# Etch burst of chlorinated gallium arsenide under a pulsed Ar⁺ beam

## Problem

A model surface of gallium arsenide receives a constant flux $\Gamma_n$ of Cl atoms. A beam of singly charged Ar⁺ ions of current density $J$ is switched on and off. Before the first pulse the beam has been off long enough for chlorine to fill all sites.

| Quantity | Value | Status |
|---|---|---|
| ion current density $J$ | 0.05 mA/cm² | given |
| Cl atom flux $\Gamma_n$ | 2 × 10¹⁵ cm⁻² s⁻¹ | given |
| beam-on time $t_\text{on}$ | 1 s | given |
| beam-off time $t_\text{off}$ | 2 s | given |
| sticking probability on an empty site $s$ | 0.3 | assumed |
| solid atoms removed per ion at full coverage $Y$ | 2 | assumed |
| Cl atoms carried off per removed solid atom $\nu$ | 2 | assumed |
| site density $N_0$ | 10¹⁵ cm⁻² | assumed |
| density of solid atoms $n_s$ | 4.4 × 10²² cm⁻³ | assumed |

Ga and As atoms are counted together as solid atoms, with the common parameters $Y$ and $\nu$. Find

1. the relaxation time and the steady coverage under the beam;
2. the excess removal if the beam, once on, stays on;
3. the excess removal in the first pulse, and in each pulse once the cycle repeats itself.

**Premises.** Each site holds at most one Cl atom. Chlorine leaves only with solid atoms removed by ions, and an ion removes $Y\theta$ solid atoms on average, where $\theta$ is the fraction of occupied sites. Bare sites contribute no removal. The site density stays $N_0$ as the surface recedes. The parameters are constant, the coverage is uniform, and the beam switches instantly.

## Result

With the ion flux $\Gamma_i=J/e$, the coverage relaxes under the beam with

$$\frac1\tau=\frac{s\Gamma_n+\nu Y\Gamma_i}{N_0},\qquad \theta_{ss}=\frac{s\Gamma_n}{s\Gamma_n+\nu Y\Gamma_i}.$$

If the beam is switched on at coverage $\theta_0$ and stays on, the number of solid atoms removed per area in excess of steady etching is

$$N_\text{ex}=Y\Gamma_i(\theta_0-\theta_{ss})\,\tau .$$

A pulse of length $t_\text{on}$ yields the fraction $1-e^{-t_\text{on}/\tau}$ of this excess.

| Answer | Value |
|---|---|
| relaxation time $\tau$ | 0.541 s |
| steady coverage $\theta_{ss}$ | 0.325 |
| excess, beam left on | 2.28 × 10¹⁴ cm⁻² |
| excess, first pulse | 1.92 × 10¹⁴ cm⁻² |
| excess, each pulse of the repeating cycle | 1.41 × 10¹⁴ cm⁻² |

These values belong to the model with the assumed parameters.

## Solution

### 1. Relaxation of the coverage

Chlorine arrives on empty sites at the rate $s\Gamma_n(1-\theta)$ per area. Ions remove $Y\Gamma_i\theta$ solid atoms per area and time, each with $\nu$ Cl atoms. The chlorine balance is therefore

$$N_0\frac{d\theta}{dt}=s\Gamma_n(1-\theta)-\nu Y\Gamma_i\theta .$$

Setting the left side to zero gives $\theta_{ss}$. Subtracting the steady balance leaves

$$\frac{d(\theta-\theta_{ss})}{dt}=-\frac{\theta-\theta_{ss}}{\tau},\qquad \theta(t)=\theta_{ss}+(\theta_0-\theta_{ss})e^{-t/\tau},$$

with $t$ counted from switch-on.

The current density gives $\Gamma_i$ = 3.12 × 10¹⁴ cm⁻² s⁻¹. The two terms of the rate are

- $s\Gamma_n$ = 6.00 × 10¹⁴ cm⁻² s⁻¹,
- $\nu Y\Gamma_i$ = 1.25 × 10¹⁵ cm⁻² s⁻¹.

Their sum divided by $N_0$ = 10¹⁵ cm⁻² is $1/\tau$ = 1.85 s⁻¹, so $\tau$ = 0.541 s. The first term divided by the sum is $\theta_{ss}$ = 0.325.

### 2. Excess with the beam left on

The removal rate is $Y\Gamma_i\theta(t)$, and steady etching accounts for $Y\Gamma_i\theta_{ss}$. The integral of the difference is

$$N_\text{ex}=Y\Gamma_i(\theta_0-\theta_{ss})\int_0^\infty e^{-t/\tau}dt=Y\Gamma_i(\theta_0-\theta_{ss})\,\tau .$$

For the saturated surface $\theta_0=1$. The removal rate falls from $Y\Gamma_i$ = 6.24 × 10¹⁴ cm⁻² s⁻¹ at switch-on towards $Y\Gamma_i\theta_{ss}$ = 2.03 × 10¹⁴ cm⁻² s⁻¹. The excess is

$N_\text{ex}$ = (6.24 × 10¹⁴ cm⁻² s⁻¹) × (1 − 0.325) × (0.541 s) = 2.28 × 10¹⁴ cm⁻².

Division by $n_s$ turns this into an extra depth of 0.0518 nm.

The excess can also be written in terms of stored chlorine. Since $\nu Y\Gamma_i\tau/N_0=1-\theta_{ss}$,

$$N_\text{ex}=\frac{N_0}{\nu}(\theta_0-\theta_{ss})(1-\theta_{ss}).$$

The stored chlorine released is $N_0(\theta_0-\theta_{ss})$, which could carry off $N_0(\theta_0-\theta_{ss})/\nu$ solid atoms. The excess is smaller by the factor $1-\theta_{ss}$, because a surface with more than the steady coverage takes up less new chlorine.

### 3. Excess in a pulse

Stopping the integral at $t_\text{on}$ gives the factor $1-a$, with $a=e^{-t_\text{on}/\tau}$ = 0.158. The first pulse therefore yields

$N_\text{first}$ = (2.28 × 10¹⁴ cm⁻²) × (1 − 0.158) = 1.92 × 10¹⁴ cm⁻².

With the beam off, the balance reduces to $N_0\,d\theta/dt=s\Gamma_n(1-\theta)$. The empty fraction then shrinks during $t_\text{off}$ by the factor

$$b=e^{-s\Gamma_n t_\text{off}/N_0},$$

which is 0.301 here. Let $\theta_p$ be the coverage at the start of a pulse in the repeating cycle and $\theta_e$ the coverage at its end. Then

$$\theta_e=\theta_{ss}+(\theta_p-\theta_{ss})a,\qquad \theta_p=1-(1-\theta_e)b .$$

Eliminating $\theta_e$ gives

$$\theta_p=\frac{1-b+b(1-a)\theta_{ss}}{1-ab}.$$

From one cycle to the next, the deviation of the starting coverage from $\theta_p$ is multiplied by $ab$. Since $0<ab<1$, the pulse train approaches this cycle.

The data give $\theta_p$ = 0.820 and $\theta_e$ = 0.403. The excess in each pulse is

$$N_\text{rep}=Y\Gamma_i(\theta_p-\theta_{ss})\,\tau(1-a),$$

that is, (6.24 × 10¹⁴ cm⁻² s⁻¹) × (0.820 − 0.325) × (0.541 s) × (1 − 0.158) = 1.41 × 10¹⁴ cm⁻². It is smaller than in the first pulse because the off time leaves some sites empty.

The off time $t_\text{off}$ is varied in the figure, which shows the excess in each pulse of the repeating cycle for $t_\text{on}$ = 1 s, $J$ = 0.05 mA/cm², $\Gamma_n$ = 2 × 10¹⁵ cm⁻² s⁻¹ and the assumed surface parameters of the table. The excess rises from zero and levels off at the value of the first pulse, since a longer off time leaves fewer sites empty.

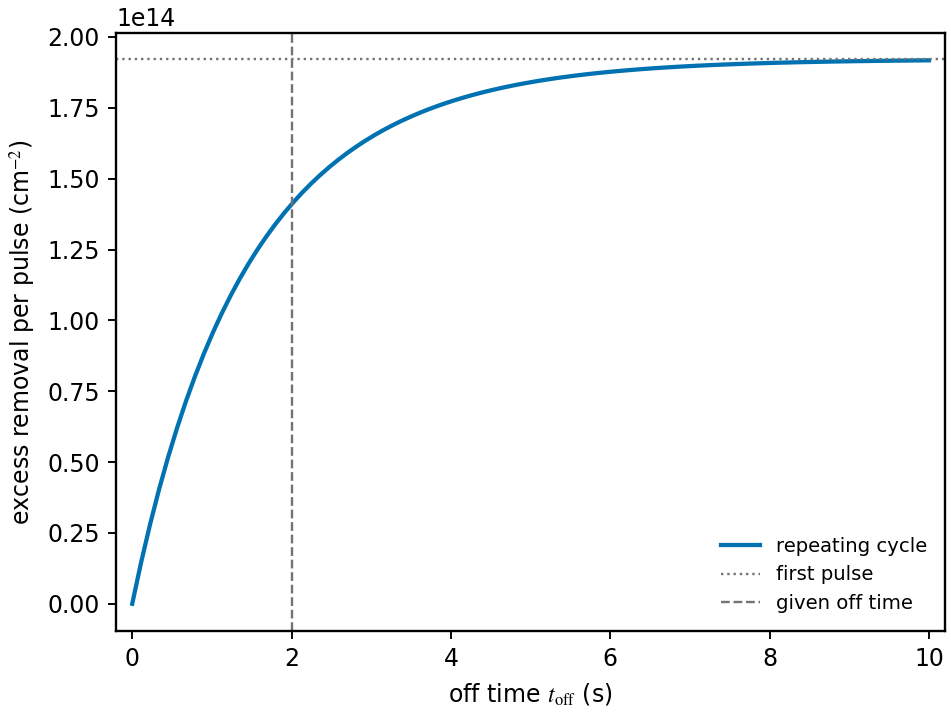

### Check by the chlorine balance

The total removal in a pulse of the repeating cycle is

$$N_\text{tot}=Y\Gamma_i\theta_{ss}t_\text{on}+N_\text{rep},$$

which equals 3.44 × 10¹⁴ cm⁻². It carries off $\nu N_\text{tot}$ = 6.87 × 10¹⁴ cm⁻² of chlorine.

The uptake while the beam is on is

$$s\Gamma_n\left[(1-\theta_{ss})t_\text{on}-(\theta_p-\theta_{ss})\tau(1-a)\right],$$

or 2.70 × 10¹⁴ cm⁻². While the beam is off it is $N_0(\theta_p-\theta_e)$ = 4.17 × 10¹⁴ cm⁻². The two uptakes add up to 6.87 × 10¹⁴ cm⁻², equal to the chlorine carried off, as a repeating cycle requires.